Margin comments on the monoxide pressure over Ge/GeO₂

The statement. For M + MO₂ = 2 MO(g) at equilibrium, with pure condensed phases and ideal gases,
p = p₀ exp[−ΔG°/(2RT)], d ln p/d(1/T) = −ΔH°/(2R).
Here p is the partial pressure of MO. ΔG° and ΔH° refer to one mole of reaction as written, hence to two moles of MO. The standard pressure is p₀ = 10⁵ Pa, and inert nitrogen holds the total pressure at p₀.

On “pure condensed phases”. At total pressure p₀ both solids are in their standard states, so their activities are 1. Equilibrium, 2μ(MO) = μ(M) + μ(MO₂), then becomes 2RT ln(p/p₀) = −ΔG°.

On the factor 1/2. A small model shows it by counting. Let Ge and GeO₂ have one state each, no volume and an inexhaustible supply. Let GeO be a classical ideal gas of structureless particles of mass m = 88.63 amu in a volume V. Turning one Ge and one GeO₂ into two GeO at rest costs 2ε, with ε = 2.3 eV assumed. After ξ reaction steps there are N = 2ξ molecules, with statistical weight

q^(2ξ)/(2ξ)!, q = (V/λ³) e^(−ε/kT), λ = h/√(2πmkT).

Nitrogen multiplies every weight by the same factor and drops out. The sum over ξ = 0, 1, 2, … is cosh q, so

⟨N⟩ = q d(ln cosh q)/dq = q tanh q.

Each step brings a factor q², yet the mean number tends to q for large q, because molecules appear in pairs. With p = ⟨N⟩kT/V, the limit of large V is

p = (kT/λ³) e^(−ε/kT).

The mean number of molecules follows q² at small q and bends over to q at large q, with the two limiting lines crossing at q = 1. Plotted on logarithmic axes are ⟨N⟩ = q tanh q and these two limits against q, the only parameter on which ⟨N⟩ depends.

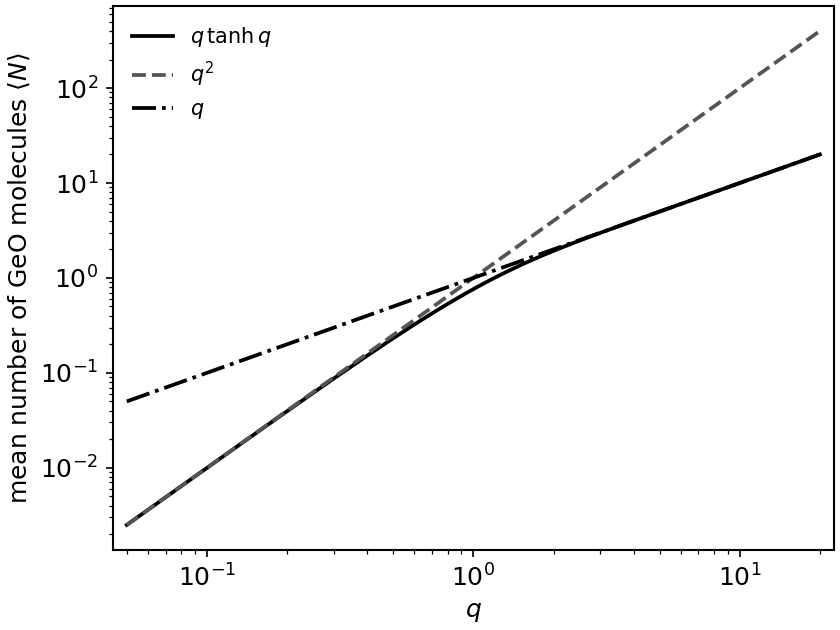

On the symbol °. The model's standard quantities are
ΔH° = 2N_A(ε + 5kT/2),
ΔS° = 2R[5/2 + ln(kT/(p₀λ³))].
The term 5kT/2 is the kinetic energy 3kT/2 plus pV = kT per molecule. Inserting ΔG° = ΔH° − TΔS° into the general formula cancels both terms 5/2 and p₀, and returns the counted pressure.

On “the slope”. ΔH° and ΔS° both vary with T, yet no derivative of either survives. At constant pressure dΔH° = T dΔS°, so d(ΔG°/T)/d(1/T) = ΔH° (Gibbs–Helmholtz). The slope thus gives the enthalpy at the temperature where the tangent is drawn. In the model, λ³ varies as T^(−3/2), so

d ln p/d(1/T) = −(ε/k + 5T/2) = −ΔH°/(2R).

Reading the slope as −ε/k would miss the term 5T/2.

Numbers for the model at 600 °C, V = 1 cm³:

q = 2.15 × 10¹⁴
p from counting = 2.59 Pa
ΔH° = 480 kJ/mol
ΔS° = 374 J/(mol K)
ΔG° = 153 kJ/mol
p from ΔG° = 2.59 Pa
slope = −2.89 × 10⁴ K
−ε/k = −2.67 × 10⁴ K

Since 1 − tanh q < 2e^(−2q), the finite volume does not alter the printed pressure. The two pressures agree, and the slope equals −ΔH°/(2R). These values follow from the assumed ε and the structureless gas, so they belong to the model.